SURVIVAL OF AN AEROSOL IN A DILUTING PROBE: WHAT HAPPENS IF WE CHANGE ONE THING?

The question

An alumina aerosol from a chamber exhaust enters a sampling probe, where clean gas dilutes it while its particles collide and merge. A counter at the outlet reads a number concentration, and we multiply the reading by the dilution ratio. What fraction of the inlet count does this corrected reading retain? In which direction, and how far, does it move when one condition is changed? We derive one response rule and apply it to seven changes, first by reasoning and then by calculation.

Premises

The results hold for a model aerosol defined by four premises.

(a) We follow a parcel of gas that enters at time t = 0 with N₀ spheres per unit volume, of diameter d₀. All parcels have the same history, and the counter counts every particle that reaches it.

(b) Particle-free gas mixes into the parcel instantly and uniformly, at constant temperature and pressure. The parcel's volume grows by the dilution ratio D(t), with D(0) = 1. The dilution rate is L = (1/D) dD/dt, so a constant L means D = exp(Lt).

(c) At number concentration N there are KN²/2 collisions per unit volume and time. The kernel K is a constant, independent of particle size, and the factor 1/2 counts each pair once. Each collision merges two particles into one sphere of their combined volume.

(d) There is no nucleation, condensation, evaporation, break-up or loss to the walls.

From the balance to the surviving fraction

Dilution lowers the concentration at the rate LN, and each collision removes one particle:

dN/dt = −LN − KN²/2.   (1)

Define the dilution-corrected count n = ND, the number of particles per unit volume of the original sample. Since dD/dt = LD, the dilution term cancels and dn/dt = −Kn²/(2D). This is the same as d(1/n)/dt = K/(2D), which integrates to

1/n = 1/N₀ + Kθ/2,   with θ = ∫₀ᵗ dt′/D(t′).   (2)

We call θ the exposure time: an undiluted sample would need the time θ to lose the same fraction of its particles. A moment spent at dilution D enters θ with the weight 1/D. The surviving fraction is

S = n/N₀ = 1/(1 + x),   with x = KN₀θ/2.   (3)

Equations (2) and (3) hold for any dilution history. For a constant L > 0,

θ = [1 − exp(−Lt)]/L = (1 − 1/D)/L.

As t → ∞ the exposure tends to 1/L, so that

N exp(Lt) → n∞ = N₀/[1 + KN₀/(2L)].   (4)

The concentration N goes to zero, but the corrected count freezes at a finite value. It does so for any positive constant L, and the size of L decides how much is left. By (3), an undiluted sample loses half its particles in the time t½ = 2/(KN₀). Equation (4) reads n∞/N₀ = 1/[1 + 1/(Lt½)], so more than half of the count survives when Lt½ > 1.

Merging conserves the solid volume. If d is the diameter of a sphere with the mean particle volume, then nd³ = N₀d₀³, or

d = d₀(1 + x)^(1/3).   (5)

The dilution-corrected mass concentration therefore stays at its inlet value while the count falls and the particles grow.

The baseline

For the model alumina particles we assume a kernel K = 10⁻⁹ cm³/s and an inlet diameter d₀ = 20 nm. All numbers below belong to this model. The inlet concentration is N₀ = 3 × 10¹⁰ cm⁻³, the dilution rate is L = 10 s⁻¹, and the counter sits where the dilution ratio has reached Dₑ = 100.

The parcel reaches the counter after tₑ = (ln Dₑ)/L = 0.461 s, with an exposure of θ = 0.0990 s. This gives x = 1.485 and S = 0.402. The corrected count is n = 1.21 × 10¹⁰ cm⁻³ and the outlet diameter is d = 27.1 nm. The frozen limit (4) is n∞/N₀ = 0.400. With no dilution, the same transit time would leave a fraction of 0.126.

The response rule

From here on, unprimed symbols denote the baseline and primed symbols the changed case. Each change multiplies x by some factor f. Since 1/(1 + x) = S and x/(1 + x) = 1 − S, equation (3) gives

S′/S = 1/[S + f(1 − S)].   (6)

For reasoning we use the logarithmic slope of (3), d ln S/d ln x = −(1 − S). A small relative increase in x lowers S by that relative amount times the fraction already lost, which at the baseline is 0.598. Holding this slope fixed over a finite change gives the estimate

S′/S ≈ f^[−(1 − S)].   (7)

The weighted inequality of arithmetic and geometric means states that S + f(1 − S) ≥ f^(1 − S). The estimate (7) is thus an upper bound on (6): it overstates a gain and understates a loss.

Change 1: dilute twice as fast

Reasoning. With L doubled and Dₑ unchanged, the parcel passes through every stage of dilution in half the time, so f = 1/2. Survival rises and the outlet particles are smaller. The slope is less than 1 in magnitude, so the gain falls short of a factor of 2. The estimate (7) is a factor of 1.51.

Calculation. Equation (6) gives S′/S = 1.43, so S′ = 0.574. By (5) the outlet diameter falls to 24.1 nm. Solving (3) for the rate that yields a chosen survival S* gives

L = (KN₀/2)(1 − 1/Dₑ) S*/(1 − S*).

For S* = 0.9 the probe needs L = 134 s⁻¹, which is 13.4 times the baseline rate.

Change 2: double the kernel

Reasoning. K and θ enter (3) as a product, so doubling K acts like halving L, and f = 2. Survival falls and the outlet particles are larger. The estimate for S′/S is 0.661, and the calculated ratio must lie below it.

Calculation. Equation (6) gives S′/S = 0.626, so S′ = 0.252, and the diameter rises to 31.7 nm. Doubling L as well would bring x, and with it S and d, back to the baseline.

Change 3: double the inlet concentration

Reasoning. Again f = 2, so the surviving fraction falls as in change 2. The corrected count n = N₀S, however, also carries the factor N₀. Its slope is d ln n/d ln N₀ = 1 − (1 − S) = S, which lies between 0 and 1. The reading therefore rises, but by less than the inlet concentration does. The estimate is a factor of 2^S = 1.32.

Calculation. The corrected count rises by the factor 2S′/S = 1.25, to 1.51 × 10¹⁰ cm⁻³. Letting N₀ → ∞ in (2) shows that it has a ceiling of 2/(Kθ) = 2.02 × 10¹⁰ cm⁻³, whatever enters the probe. This ceiling lies below the baseline inlet concentration.

A reading under the ceiling can be converted back by solving (2):

N₀ = n/(1 − Kθn/2).

The logarithmic slope of this expression is 1/S with respect to n and x with respect to K. At the baseline, a small relative error in the reading is thus multiplied by 2.485 in the inferred N₀, and a small relative error in the kernel by 1.485.

Change 4: the same mass in particles of half the diameter

Reasoning. The solid volume fraction at the inlet, φ = πN₀d₀³/6, is held fixed, and by premise (c) so is K. Halving d₀ multiplies N₀ by 8, so f = 8 and survival falls, by an estimated factor of 0.289. The extra merging offsets part of the smaller starting size. In terms of φ, equation (5) becomes

d³ = d₀³ + 3Kφθ/π.

The second term does not contain d₀, and the first makes up the share S of the sum. Hence d ln d/d ln d₀ = S at fixed φ, and we expect the outlet diameter to shrink by a factor of about 2^(−S) = 0.757.

Calculation. Equation (6) gives S′/S = 0.193, so S′ = 0.0776. The outlet diameter is 23.4 nm, a factor of 0.865 from the baseline, although the inlet diameter was halved. However small d₀ is made at this φ, the outlet diameter stays above (3Kφθ/π)^(1/3) = 22.8 nm.

Change 5: dilute further at the same rate

Reasoning. We lengthen the diluter until the ratio is 1000, keeping L. The early history of the parcel is unchanged and some exposure is added at the end, so the corrected count falls. Even an endless diluter adds no more than 1/(LDₑ) to θ, which is the fraction 1/(Dₑ − 1) of the baseline exposure. By (6), the relative drop in S is less than (f − 1)(1 − S). It must therefore stay under (1 − S)/(Dₑ − 1) = 0.604 %.

Calculation. Here f = (1 − 1/Dₑ′)/(1 − 1/Dₑ) = 1.0091, and S drops by 0.540 %. The concentration at the counter, n/Dₑ, falls by a factor of 10.05. This is the freezing of (4) at work: the further dilution changes the raw reading by more than a factor of 10 and the corrected count by less than one percent.

Change 6: add a length of tube

Reasoning. We add a tube with residence time τ = 0.2 s, in which no gas is mixed in. It adds exposure, so survival falls wherever it is placed. Ahead of the diluter D = 1, and the tube adds the whole of τ to θ. Behind the diluter it adds τ/Dₑ. The two factors are

f = 1 + τ/θ = 3.02 (ahead),
f = 1 + τ/(Dₑθ) = 1.02 (behind).

The estimates for S′/S are 0.517 and 0.988.

Calculation. With the tube ahead, S′/S = 0.453, a loss of 54.7 % of the baseline reading. With the tube behind, S′/S = 0.988, a loss of 1.19 %. To do the same harm as the tube ahead, a tube behind would need the residence time Dₑτ = 20 s. Once dilution has stopped, θ grows linearly with time, so the count is no longer frozen.

Change 7: add the clean gas at a steady flow

Reasoning. We keep both Dₑ and tₑ, but add equal volumes of gas in equal times. Then D = 1 + at, with a = (Dₑ − 1)/tₑ = 215 s⁻¹. This straight line joins the same end points as the convex curve exp(Lt), so it lies above the curve in between. The parcel is more dilute at every intermediate moment, and survival rises. For the size, note that dt/D = d(ln D)/a, so θ′ = (ln Dₑ)/a. Dividing by the baseline exposure gives

f = Dₑ(ln Dₑ)²/(Dₑ − 1)² = 0.216.

By (7), the gain is less than a factor of 2.50.

Calculation. The exposure is θ′ = 0.0214 s, and (6) gives S′/S = 1.88, so S′ = 0.757. This gain exceeds that from doubling L. Yet the steady flow has no frozen limit: if it continues, θ = ln(1 + at)/a grows without bound and n tends to zero. By (2), a finite count survives as t → ∞ if and only if the integral of 1/D converges.

The changes side by side

All entries are ratios to the baseline.

Change | f | S′/S by (7) | S′/S by (6) | n′/n | d′/d
1. L doubled | 0.500 | 1.513 | 1.426 | 1.426 | 0.888
2. K doubled | 2.000 | 0.661 | 0.626 | 0.626 | 1.169
3. N₀ doubled | 2.000 | 0.661 | 0.626 | 1.252 | 1.169
4. d₀ halved at fixed mass | 8.000 | 0.289 | 0.193 | 1.543 | 0.865
5. Further dilution | 1.009 | 0.995 | 0.995 | 0.995 | 1.002
6. Tube ahead | 3.020 | 0.517 | 0.453 | 0.453 | 1.302
6. Tube behind | 1.020 | 0.988 | 0.988 | 0.988 | 1.004
7. Steady flow | 0.216 | 2.496 | 1.881 | 1.881 | 0.810

Changes 1 and 3 both raise the corrected count, the first because a larger fraction survives and the second although a smaller fraction does. The outlet diameter tells them apart: it falls with faster dilution and rises with a higher inlet concentration.

The survival ratio S′/S is plotted against the factor f, on a logarithmic f axis, for the baseline survival S = 0.402. All the changes lie on the one curve (6): from left to right they are the steady flow, the doubled L, the further dilution and the tube behind (both almost at the baseline), the doubled K or N₀, the tube ahead and the halved d₀. The estimate (7) touches this curve at f = 1 and lies above it elsewhere, so it overstates every gain and understates every loss.

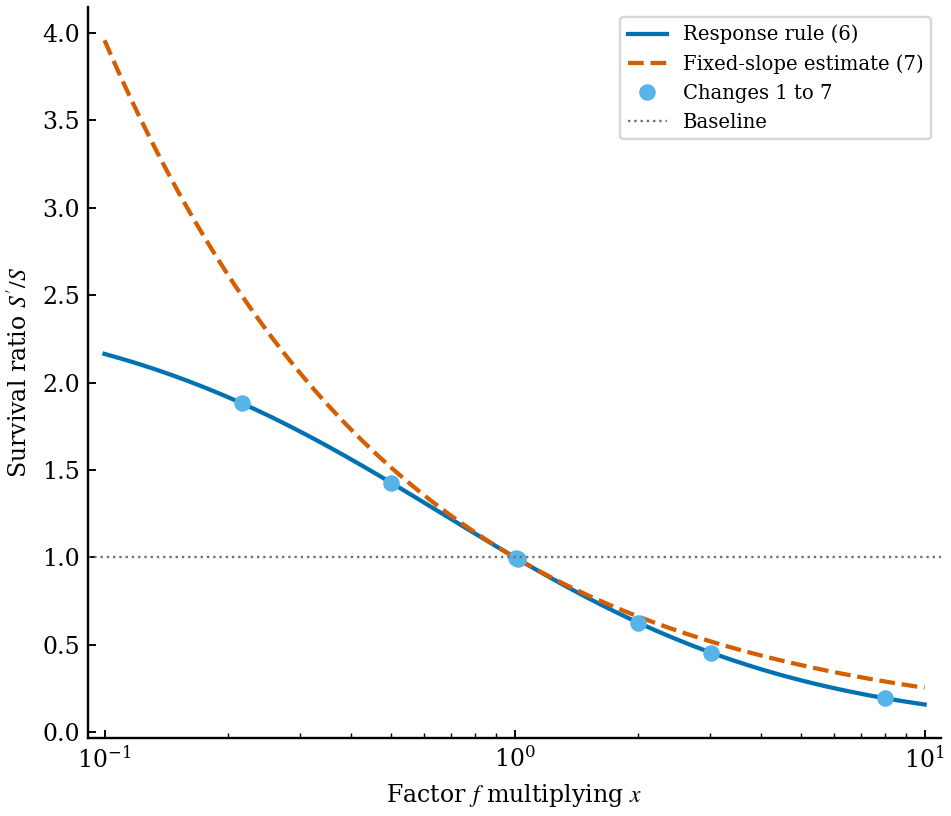

